Breakdown and resistance exponents of a drift layer with power-law ionisation

1. Statement

Consider a uniformly doped n-type drift layer with donor density N, permittivity ε and electron mobility μ. Its thickness W is chosen so that the layer is just fully depleted at breakdown. The field then falls linearly from a peak value Eₘ to zero across the layer. Let the effective ionisation coefficient at field E be

α(E) = A Eⁿ, with n > 1, (1)

and let A, n, ε and μ be independent of N. Within this family of layers the peak field, the thickness, the breakdown voltage V and the specific resistance R (resistance times area) obey

Eₘ ∝ N^(1/(n+1)),
W ∝ N^(−n/(n+1)),
V ∝ N^(−(n−1)/(n+1)),
R ∝ N^(−(2n+1)/(n+1)). (2)

With N eliminated,

R = [4/(εμ)] (2gA)^(3/(n−1)) V^γ, where γ = (2n+1)/(n−1). (3)

The shape factor of the triangular field is g = 1/(n+1). For n = 7 these laws read Eₘ ∝ N^(1/8), V ∝ N^(−3/4) and R ∝ V^(5/2).

The smallest model with these exponents has one site: all donors are collected in a single charged sheet in the middle of the layer. It obeys (2) and (3) for every n > 1, with g = 1/2. A model with any number M of equal, evenly spaced sheets obeys them too, with a shape factor that tends to 1/(n+1) as M grows. For n = 7 the one-sheet model has twice the resistance of the continuous layer of the same breakdown voltage.

2. Premises and conventions

The layer occupies 0 < x < W, and all quantities depend on x alone. The blocking junction is at x = 0 and a heavily doped n-type contact is at x = W. Neither neighbouring region takes up voltage or contributes ionisation. In a hexagonal crystal such as 4H-SiC, x is taken along the c axis, and ε, μ, A and n are the values for that direction. The temperature is uniform and fixed.

The elementary charge is q. The symbol E denotes the magnitude of the field, which points along −x under reverse bias. The voltage V is the whole potential drop across the layer at breakdown, the sum of the applied reverse voltage and the built-in voltage.

In the blocking state the space charge consists of the ionised donors, and the carriers of the leakage current add nothing to it. Ionisation is local: electrons and holes create pairs at rates αₑ and αₕ per unit path, which depend on the field at that point. Both rates follow the same power of the field, so that k = αₑ/αₕ is a positive constant. Carriers do not recombine in the layer.

In the conducting state the layer holds a uniform electron density N and no holes, and conduction is ohmic. The conductivity is qμN, so that

R = W/(qμN). (4)

This is the resistance of the drift layer alone. The sheet models redistribute the donor charge in the blocking state and keep (4) for the conducting state.

3. The breakdown condition

Under reverse bias electrons drift towards x = W and holes towards x = 0. Let Jₑ and Jₕ be the magnitudes of their current densities. In the steady state the sum J = Jₑ + Jₕ is independent of x. A small hole current J₀ enters at x = W, and no electrons enter at x = 0. Each ionisation adds one electron to the stream, so

dJₑ/dx = αₑJₑ + αₕJₕ = αₕ[J − (1−k)Jₑ].

Introduce s(x), the integral of αₕ from 0 to x. The equation becomes dJₑ/ds = J − (1−k)Jₑ. For k ≠ 1 its solution with Jₑ = 0 at s = 0 is

Jₑ = J [1 − exp(−(1−k)s)]/(1−k). (5)

At the far end Jₑ(W) = J − J₀. Breakdown is defined as the divergence of the multiplication J/J₀, which occurs when Jₑ(W)/J reaches 1. By (5) this requires exp(−(1−k)s(W)) = k, or s(W) = ln(1/k)/(1−k).

Define the effective coefficient as

α = αₕ (1−k)/ln(1/k).

For k = 1 the solution is Jₑ = Js, and the definition is replaced by its limit α = αₕ. In both cases α is a positive constant times αₕ, so it has the form (1) with the same exponent. The breakdown condition becomes

∫₀ᵂ α(E(x)) dx = 1. (6)

The derivation made no use of the shape of E(x). Condition (6) therefore applies both to the sheet models and to the continuous layer.

4. The one-sheet model

Place the NW donors per unit area in one sheet at x = W/2, and leave the rest of the layer free of charge. This keeps the total charge and the centre of charge of the uniform layer. When the sheet is just fully depleted, the field has a constant value Eₘ between the junction and the sheet and is zero behind the sheet.

Gauss's law across the sheet gives

εEₘ = qNW. (7)

The field acts over half of the thickness, so the voltage is

V = EₘW/2. (8)

Ionisation takes place in the same half, and (6) reduces to

A Eₘⁿ W/2 = 1. (9)

For a given N, equations (7) and (9) fix the two unknowns Eₘ and W. Inserting W = εEₘ/(qN) in (9) gives Eₘ^(n+1) = 2qN/(Aε), which has one positive root:

Eₘ = [2qN/(Aε)]^(1/(n+1)). (10)

The other quantities follow from (7), (8) and (4):

W = εEₘ/(qN), V = εEₘ²/(2qN), R = εEₘ/(q²μN²). (11)

With Eₘ ∝ N^(1/(n+1)), the exponent of N in W is 1/(n+1) − 1 = −n/(n+1). In V it is 2/(n+1) − 1 = −(n−1)/(n+1), and in R it is 1/(n+1) − 2 = −(2n+1)/(n+1). These are the four laws (2).

To express the solution through the voltage, solve (7) and (8) for W and N and insert the results in (4):

W = 2(V/Eₘ), N = εEₘ²/(2qV), R = 4V²/(εμEₘ³). (12)

These three relations contain no ionisation parameter. The ionisation law enters through (9), which by (8) reads A V Eₘ^(n−1) = 1. Hence Eₘ = (AV)^(−1/(n−1)), and

R = [4/(εμ)] A^(3/(n−1)) V^(2 + 3/(n−1)). (13)

Since 2 + 3/(n−1) = (2n+1)/(n−1), this is (3) with g = 1/2. The exponent has two parts. The 2 comes from electrostatics and Ohm's law at a fixed peak field. The remainder 3/(n−1) arises because a thicker layer satisfies (9) at a lower field, and R contains the inverse cube of that field.

For n = 7 the scaling can be followed in powers of two. Double the field. The coefficient α rises by 2⁷, so (9) requires W to fall by 2⁷. Gauss's law then requires N to rise by 2⁸. The voltage, proportional to EₘW, falls by 2⁶, and the resistance, proportional to W/N, falls by 2¹⁵. The ratio of the last two exponents is 15/6 = 5/2.

5. The continuous layer

With the donors spread uniformly, Gauss's law reads dE/dx = −qN/ε. The condition E(W) = 0 gives the triangular field

E(x) = Eₘ(1 − x/W), with εEₘ = qNW.

Its integral is V = EₘW/2. Equations (7) and (8) are thus unchanged, and so are their consequences (11) and (12). With u = 1 − x/W the ionisation integral is

∫₀ᵂ A Eⁿ dx = A Eₘⁿ W ∫₀¹ uⁿ du = A Eₘⁿ W/(n+1).

This result and (9) are both of the form

g A Eₘⁿ W = 1, (14)

where the shape factor g is the average of (E/Eₘ)ⁿ over the layer. One sheet has g₁ = 1/2 and the continuous layer has g∞ = 1/(n+1). Combining (14) first with (7) and then with (8) gives the peak field in two forms:

Eₘ = [qN/(gAε)]^(1/(n+1)) = (2gAV)^(−1/(n−1)). (15)

Because g is independent of N, the first form inserted in (11) proves (2). The second form inserted in (12) proves (3). The argument holds for any field profile that satisfies (7) and (8) and keeps its shape, as a function of x/W, when N changes.

The two models differ through the product gA alone. The one-sheet model with A replaced by (g∞/g₁)A therefore reproduces Eₘ, W, V and R of the continuous layer at every doping. If instead both are given the same A, their results differ by powers of

ρ = g₁/g∞ = (n+1)/2.

At equal doping, Eₘ, W and R of the one-sheet model are those of the continuous layer multiplied by ρ^(−1/(n+1)), and V is multiplied by ρ^(−2/(n+1)). At equal voltage the factors are ρ^(−1/(n−1)) for Eₘ, ρ^(1/(n−1)) for W, ρ^(−2/(n−1)) for N and ρ^(3/(n−1)) for R. For n = 7, where ρ = 4, the one-sheet model thus blocks 1/√2 of the voltage at equal doping and has twice the resistance at equal voltage.

By (14), gW is the thickness over which the peak field would produce the whole ionisation integral. For n = 7 it is W/2 with one sheet and W/8 in the continuous layer. In the triangular field, the region where E is below a fraction u of the peak contributes the share u^(n+1) of the integral. For n = 7 the entire rear half of the layer therefore contributes 1/256. Half of the integral is collected between the junction and the depth W[1 − 2^(−1/(n+1))], which is 0.0830 W. The sheet model holds the peak field out to W/2, and so it reaches breakdown at a lower peak field for the same doping.

6. From one sheet to the continuum

Divide the layer into M equal cells and collect the donors of each cell in a sheet at its centre. Each sheet carries the charge qNW/M per unit area and lowers the field by Eₘ/M, so (7) holds. The field equals Eₘ over the first half cell and zero over the last half cell. Between neighbouring sheets it takes the values jEₘ/M, with j = M−1, …, 1, each over a length W/M.

With sums running from j = 1 to M−1, the voltage is

V = (EₘW/M) [1/2 + Σ j/M] = (EₘW/M) [1/2 + (M−1)/2] = EₘW/2,

so (8) holds for every M. The ionisation integral has the form (14) with

g_M = (1/M) [1/2 + Σ (j/M)ⁿ]. (16)

This number is independent of N. By the argument of section 5, every M gives the laws (2) and (3). For two sheets, g₂ = 1/4 + 2^(−(n+1)), which is 0.2539 at n = 7.

Expression (16) is the trapezoidal sum for the integral of uⁿ from 0 to 1. For n > 1 the function uⁿ is strictly convex, so its chords lie above it and g_M > g∞. The function is also increasing, so the integral lies between the lower and upper rectangle sums. These differ by 1/M and have the mean g_M. Together the two facts give

0 < g_M − g∞ ≤ 1/(2M).

The sheet models therefore converge to the continuous layer. By (15) and (3), each of them has a lower breakdown voltage at equal doping and a higher resistance at equal voltage.

For n = 7, Faulhaber's formula for the sum of seventh powers puts (16) in closed form:

g_M = 1/8 + 7/(12M²) − 7/(24M⁴) + 1/(12M⁶). (17)

At equal voltage, (3) gives the resistance ratio

R_M/R∞ = √(8g_M) = 1 + 7/(3M²) + O(M⁻⁴). (18)

The ratio is 2.000 for one sheet, 1.425 for two, 1.133 for four and 1.009 for sixteen. On logarithmic axes the curves of R against V for all M are parallel straight lines of slope 5/2, and (18) fixes their spacing.

7. Numbers for a model of 4H-SiC along the c axis

Write the power law as α = α₀(E/E₀)ⁿ, so that A = α₀/E₀ⁿ. The following round parameters are assumed for a model of a 4H-SiC layer with field and current along the c axis: n = 7, α₀ = 10⁴ cm⁻¹ at E₀ = 3 MV/cm, a relative permittivity ε/ε₀ = 10, and μ = 1000 cm²/(V s). The power law is taken to hold at all fields that occur. All results below belong to this model and are not data for the material.

The parameters define a doping scale N₀ = εα₀E₀/q = 1.66 × 10¹⁷ cm⁻³. In terms of it, (15) becomes

Eₘ = E₀ [N/(gN₀)]^(1/(n+1)) = E₀ [E₀/(2gα₀V)]^(1/(n−1)). (19)

Equal doping. For N = 10¹⁶ cm⁻³, the first form of (19) and the relations (11) give:

Model | g | Eₘ (MV/cm) | W (µm) | V (kV) | R (mΩ cm²)
One sheet | 1/2 | 2.30 | 12.7 | 1.47 | 0.794
Two sheets | 0.2539 | 2.51 | 13.9 | 1.74 | 0.865
Continuous | 1/8 | 2.74 | 15.1 | 2.07 | 0.945

The one-sheet field is 0.841 of the continuous value and the one-sheet voltage is 0.707 of it. These are the factors 2^(−1/4) and 2^(−1/2) of section 5. The sheet models have the lower resistance in this table because their layers are thinner and block less voltage.

Varying doping. The same formulas, with the thickness matched to each doping, give:

N (cm⁻³) | V, one sheet (kV) | R, one sheet (mΩ cm²) | V, continuous (kV) | R, continuous (mΩ cm²)
10¹⁵ | 8.24 | 59.6 | 11.7 | 70.8
10¹⁶ | 1.47 | 0.794 | 2.07 | 0.945
10¹⁷ | 0.261 | 0.0106 | 0.369 | 0.0126

In both models a tenfold increase of N raises the peak field by the factor 1.33, divides the voltage by 5.62 and divides the resistance by 75.0. The slope Δ(ln R)/Δ(ln V) between the first and last rows is 2.500 for one sheet and 2.500 for the continuous layer, as (3) requires.

Equal voltage. For V = 3300 V, the second form of (19) and the relations (12) give:

Model | Eₘ (MV/cm) | W (µm) | N (cm⁻³) | R (mΩ cm²)
One sheet | 2.01 | 32.8 | 3.39 × 10¹⁵ | 6.04
Two sheets | 2.25 | 29.3 | 4.25 × 10¹⁵ | 4.31
Continuous | 2.53 | 26.0 | 5.38 × 10¹⁵ | 3.02

The one-sheet layer is thicker than the continuous layer by the factor 2^(1/3) and more lightly doped by the factor 2^(2/3). By (4) their product is the resistance ratio, 2.

The plot below shows R against V from (3) for one, two and four sheets and for the continuous layer, with n = 7 and the other parameters of this section held fixed and with the doping and thickness matched to each voltage. On the logarithmic axes all four are straight lines of slope 5/2, so the resistance ratios found at the marked voltage of 3.3 kV hold at every voltage. Adding sheets leaves the slope unchanged and lowers the line towards that of the continuous layer, which four sheets exceed by only the factor 1.13.

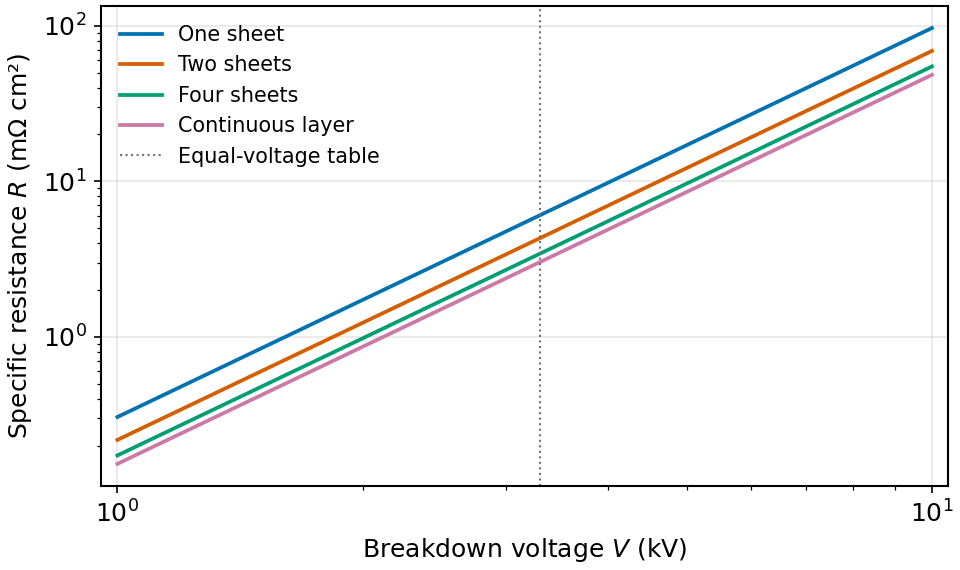

8. Consequences

Range of the exponent. The exponent γ = 2 + 3/(n−1) exceeds 2 for every n > 1 and decreases towards this bound as n grows. In that limit the exponent of Eₘ in (2) vanishes, and (12) becomes a square law with a fixed breakdown field. Doubling the voltage multiplies R by 4 under the square law and by 5.66 for n = 7. Conversely, a given slope γ > 2 determines n = (γ+1)/(γ−2).

The condition n > 1. At n = 1 the ionisation integral equals AV for any field profile. Breakdown then occurs at V = 1/A whatever the doping, and N cannot be eliminated in favour of V. For n > 1 the voltage falls monotonically with N, so each voltage belongs to one doping and one thickness.

Mobility. The blocking relations (7), (8) and (14) do not contain μ. If the premise of constant mobility is replaced by μ ∝ N^(−p), the laws for Eₘ, W and V stand, and R gains a factor N^p. Since N ∝ V^(−(n+1)/(n−1)), the exponent of R against V becomes

γ′ = [2n + 1 − p(n+1)]/(n−1).

For n = 7 this is 5/2 − 4p/3, in the sheet models and in the continuous layer alike.

Applied voltage. The power law (3) refers to the whole potential drop. Let Vₐ = V − V_b be the applied breakdown voltage, with a constant built-in voltage V_b. Then R ∝ (Vₐ + V_b)^γ, and the local slope is

d(ln R)/d(ln Vₐ) = γVₐ/(Vₐ + V_b) = γ(1 − V_b/V).

For the numerical model, assume that qV_b equals the band gap of 4H-SiC, whose compiled value is 3.26 eV (Deguchi 2016, temperature not stated). The slope of the continuous layer against applied voltage is then 2.499 at N = 10¹⁵ cm⁻³ and 2.478 at N = 10¹⁷ cm⁻³. It approaches 5/2 from below as the breakdown voltage rises.